Dear colleague,

The laminar flow rate through one of your rectangular copper channels follows from the pressure drop, the viscosity, the channel length and the two sides of the cross-section. I write w for the width, h for the depth, L for the length, μ for the dynamic viscosity of the water-glycol coolant, and Δp for the inlet pressure minus the outlet pressure, taken at equal height. The result is

Q = [w³ h Δp/(12 μ L)] · F(h/w),   (1)

F(r) = 1 − [192/(π⁵ r)] Σₙ tanh(nπr/2)/n⁵.   (2)

Here r = h/w is the aspect ratio. In this letter every sum over n or m runs over the odd integers 1, 3, 5, and so on. The bracket in (1) is the parallel-plate law for two plates a distance w apart, applied to a strip of depth h. The factor F corrects it for the floor and the lid.

I derive (1) and (2) twice. The first route solves for the steady velocity. The second follows momentum as it diffuses to the walls in time.

THE COMMON STARTING POINT

The coolant is Newtonian and incompressible, with constant μ and constant density ρ. The milled groove is closed by a flat lid, so the coolant meets four flat, rigid, impermeable walls with no slip. The channel is straight and horizontal, and the flow is laminar and fully developed over the whole length L.

Let z point along the flow, x run from 0 to w, and y run from −h/2 to h/2. The velocity has the single component u(x,y) along z. The inertial term of the Navier-Stokes equation is then u ∂u/∂z, which vanishes because u does not depend on z. The transverse components of that equation contain the pressure and gravity alone, so ∂p/∂z is the same at all points of a cross-section. The axial component sets ∂p/∂z, a function of z, equal to a viscous term that depends on x and y. Both must be constant. With G = Δp/L this gives

μ (∂²u/∂x² + ∂²u/∂y²) = −G,   u = 0 on the four walls.   (3)

Problem (3) has one solution. The difference d of two solutions has zero Laplacian and vanishes on the walls. Multiplying its Laplace equation by d and integrating by parts gives ∫∫ |∇d|² dx dy = 0. Hence d is constant, and its wall value makes it zero. The flow rate is Q = ∫∫ u dx dy.

FIRST ROUTE: A PARABOLA MINUS A HARMONIC CORRECTION

Step 1. Remove the driving term. The plate profile

P(x) = G x(w − x)/(2μ)   (4)

satisfies μ P″ = −G and vanishes at x = 0 and x = w. It does not vanish on the floor and the lid. Write u = P − v. Then v must satisfy

∂²v/∂x² + ∂²v/∂y² = 0,
v = 0 at x = 0 and x = w,
v = P(x) at y = ±h/2.   (5)

Step 2. Expand the wall data. The sine coefficients of P are

cₙ = (2/w) ∫₀ʷ P(x) sin(nπx/w) dx.

For even n the integrand is odd about the middle of the channel, so the coefficient is zero. For odd n, two integrations by parts give

∫₀ʷ x(w − x) sin(nπx/w) dx = 4w³/(n³π³),

and therefore

cₙ = 4Gw²/(μ n³π³).   (6)

These coefficients fall as 1/n³, so their sum converges absolutely. The sine series thus converges uniformly to the continuous function P.

Step 3. Continue each sine into the channel. The product sin(nπx/w) cosh(nπy/w) has zero Laplacian, vanishes on both side walls and is even in y. Scaling it to the required value at y = ±h/2 gives

v(x,y) = Σₙ cₙ sin(nπx/w) cosh(nπy/w)/cosh(nπh/(2w)).   (7)

The ratio of hyperbolic cosines is at most 1, so (7) converges uniformly up to the walls and takes the values in (5). Inside the channel the same ratio is at most 2 exp[−nπ(h/2 − |y|)/w]. This exponential decay permits term-by-term differentiation, so v has zero Laplacian. By uniqueness, P − v is the velocity.

Step 4. Integrate. The parabola carries

∫∫ P dx dy = h · (G/2μ) · (w³/6) = G w³ h/(12μ).   (8)

For each odd n, the two factors of the correction integrate to

∫₀ʷ sin(nπx/w) dx = 2w/(nπ),

∫ cosh(nπy/w)/cosh(nπh/(2w)) dy = [2w/(nπ)] tanh(nπh/(2w)),

with y running over the full depth. Multiplying these by (6) and summing gives the flow withheld by the floor and the lid:

∫∫ v dx dy = [16 G w⁴/(μπ⁵)] Σₙ tanh(nπh/(2w))/n⁵.   (9)

Step 5. Subtract (9) from (8) and take out G w³h/(12μ). The factor in front of the sum becomes 16 · 12 · w/(π⁵h) = 192 w/(π⁵h). With G = Δp/L this is (1) with (2).

SECOND ROUTE: MOMENTUM THAT DIFFUSES TO THE WALLS

Step 1. Let the coolant coast. Suppose that at t = 0 the coolant moves at the same speed everywhere inside the channel, and that no pressure gradient acts afterwards. Let θ(x,y,t) be the local speed divided by that initial speed. With the kinematic viscosity ν = μ/ρ,

∂θ/∂t = ν (∂²θ/∂x² + ∂²θ/∂y²),
θ = 1 inside at t = 0,
θ = 0 on the walls for t > 0.   (10)

A steady gradient G adds the uniform speed G dt/ρ in every interval dt, and each such increment then coasts according to (10). Adding the increments from the whole past suggests

u(x,y) = (G/ρ) ∫₀^∞ θ(x,y,t) dt.   (11)

To verify (11), integrate (10) over time. At an interior point the left side gives θ(∞) − θ(0) = −1. The Laplacian of the time integral is therefore −1/ν, and μ times the Laplacian of (11) is −μG/(ρν) = −G. The wall values are zero. So (11) solves (3), and by uniqueness it is the velocity.

Step 2. Split the rectangle into two slabs. Let f(x,t) solve the one-dimensional form of (10) between x = 0 and x = w. Expanding the initial value 1 in sines gives

f(x,t) = Σₙ [4/(nπ)] sin(nπx/w) exp(−n²π²νt/w²).   (12)

Let g(y,t) be the same function for a slab of thickness h, with y + h/2 in place of x. The product fg equals 1 inside at t = 0 and vanishes on all four walls. Its time derivative is ν(g ∂²f/∂x² + f ∂²g/∂y²), which is ν times its Laplacian. Hence θ = fg.

Step 3. Integrate over the cross-section. The two slab integrals are

∫ f dx = Σₙ [8w/(n²π²)] exp(−n²π²νt/w²),

∫ g dy = Σₘ [8h/(m²π²)] exp(−m²π²νt/h²).   (13)

Step 4. Integrate over time. All terms in the product of the sums (13) are positive, so sums and integral may be interchanged. Each product of exponentials integrates to the inverse of its decay rate

λₙₘ = νπ² (n²/w² + m²/h²).   (14)

With ρν = μ, the flow rate is

Q = [64 G w h/(μπ⁶)] Σₙ Σₘ 1/[n²m² (n²/w² + m²/h²)].   (15)

The density has dropped out.

Step 5. Sum over m. Put a = nh/w, so that n²/w² + m²/h² = (m² + a²)/h². The inner sum splits by partial fractions:

1/[m²(m² + a²)] = (1/a²) [1/m² − 1/(m² + a²)].

The first part uses Σₘ 1/m² = π²/8. The second follows from Euler's product

cosh(πa/2) = Πₘ (1 + a²/m²), with m odd.

The derivative of its logarithm with respect to a is (π/2) tanh(πa/2) = Σₘ 2a/(m² + a²). Together,

Σₘ 1/[m²(m² + a²)] = π²/(8a²) − π tanh(πa/2)/(4a³).   (16)

Step 6. Insert (16) into (15). The first term gives

[8 G w³h/(μπ⁴)] Σₙ 1/n⁴ = G w³h/(12μ),

because Σₙ 1/n⁴ = π⁴/96. The second term gives

−[16 G w⁴/(μπ⁵)] Σₙ tanh(nπh/(2w))/n⁵.

Their sum is (8) minus (9), and (1) with (2) follows again.

WHAT THE FORMULA SAYS ABOUT YOUR CHANNEL

Which side is called w. The double sum (15) keeps its value when w and h are exchanged together with n and m. Formula (1) therefore holds whether w is the shorter or the longer side, and the correction factor obeys F(r) = r² F(1/r). Some values are:

r = 1/2:   F = 0.1715
r = 1:   F = 0.4217
r = 2:   F = 0.6860
r = 4:   F = 0.8424

Deep channels. Each tanh in (2) is less than 1, and Σₙ 1/n⁵ = (31/32) ζ(5), where ζ is the Riemann zeta function. Hence

1 − 186 ζ(5)/(π⁵ r) < F(r) < 1.   (17)

As r grows, both bounds tend to 1 and the parallel-plate law returns. At r = 2 the lower bound is 0.6849.

The lower bound merges with F while both are still well below 1: the gap shrinks from 0.052 at r = 1 to 0.0012 at r = 2, whereas the approach to the parallel-plate law is slow. The curves show F from (2) and its lower bound from (17) against the aspect ratio r, with the parallel-plate value 1 as a horizontal line. No other parameter enters F.

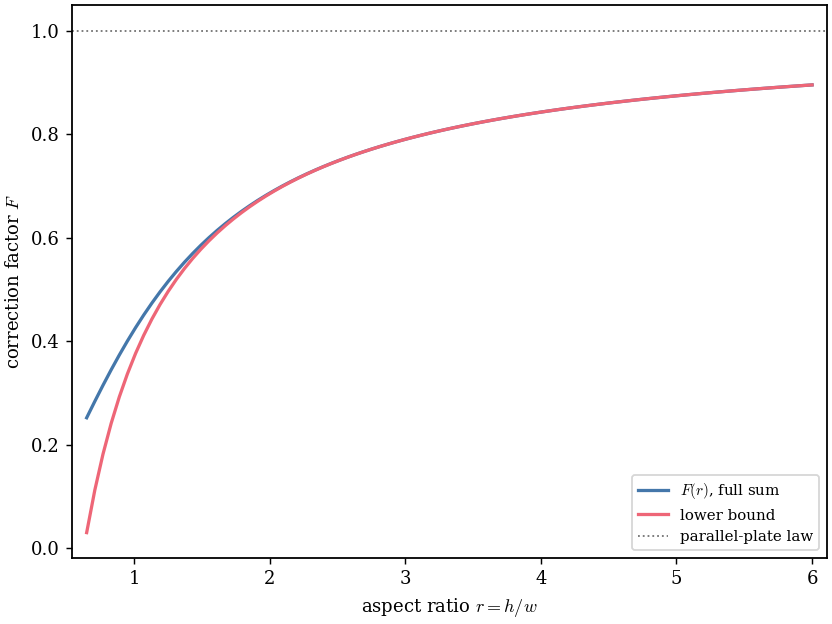

One term in a spreadsheet. Keeping n = 1 alone omits positive terms from the subtracted sum, so it overestimates F. The excess is less than [192/(π⁵ r)] · [(31/32) ζ(5) − 1], which is 0.0014 at r = 2.

A worked case. Take w = 0.5 mm, h = 1 mm, L = 20 mm and Δp = 1000 Pa. For the model coolant I use an assumed viscosity of 0.0025 Pa s. The parallel-plate law gives 208 mm³/s. Multiplication by F(2) gives

Q = 143 mm³/s,

which is a mean velocity Q/(wh) of 0.286 m/s. These values belong to the model coolant. For another constant viscosity, Q scales as 1/μ.

Milling errors. Let s = r F′(r)/F(r). Differentiating the logarithm of (1) gives, to first order,

δQ/Q = (3 − s) δw/w + (1 + s) δh/h,   (18)

and differentiating (2) gives

s = [192/(π⁵ F)] · { (1/r) Σₙ tanh(nπr/2)/n⁵ − (π/2) Σₙ 1/[n⁴ cosh²(nπr/2)] }.   (19)

At r = 2 the exponents are 3 − s = 2.55 for the width and 1 + s = 1.45 for the depth. They add up to 4, because Q scales as the fourth power of size at fixed shape and fixed G. An assumed error of 0.01 mm in the width alone changes Q by 5.1 percent. The same error in the depth alone changes it by 1.4 percent. In this channel the width is the dimension to measure more carefully.

Waiting time. The second route also describes the start of the flow. If G is switched on at t = 0 with the coolant at rest, the time integral in (11) stops at t. The missing flow is the double sum (15) with each term multiplied by exp(−λₙₘt). No rate is smaller than λ₁₁, so

[Q − Q(t)]/Q ≤ exp(−t/τ),   τ = 1/λ₁₁ = ρ/[μπ² (1/w² + 1/h²)].   (20)

With an assumed density of 1050 kg/m³, τ is 8.51 ms. The missing fraction is at most 0.01 once t reaches τ ln(1/0.01), which is 39.2 ms. This bound presumes that the full G acts along the channel from t = 0 onward.

WHAT EACH ROUTE ASSUMES

Both routes assume all the premises of the common starting point: a Newtonian, incompressible coolant of constant viscosity and density, steady laminar flow that is fully developed over L, and no slip on four flat, rigid walls that form a rectangle. Δp is accordingly the drop along the developed flow. If your pressure taps also include inlet, outlet or manifold losses, subtract those losses before you use (1). Copper enters through the shape and rigidity of the walls, and none of its material constants appears in Q.

The first route adds these mathematical premises:
– The plate profile P can be expanded in sines across the width. The coefficients (6) secure uniform convergence.
– The side walls are parallel, and the floor and lid are perpendicular to them, so that each term of (7) meets its wall conditions separately.
– Neither time nor density is needed. The route starts from the steady balance (3) and yields the velocity at every point as well as Q.

The second route adds a different set:
– The coasting flow obeys the linear diffusion equation (10), so that the effects of successive pressure impulses add.
– The uniform initial speed can be expanded in sines. At t = 0 this speed does not match the no-slip walls. The mismatch is harmless for Q, because the double sum (15) of positive terms converges.
– The cross-section is a product of two intervals, so that θ factorises.
– Euler's product for cosh is used to sum over m. The constant density serves as an auxiliary quantity and cancels from the steady result.

The routes share the force balance and the uniqueness of its solution. From there the first obtains the tanh from harmonic functions fitted to the floor and lid, and the second obtains it from a sum over decay rates.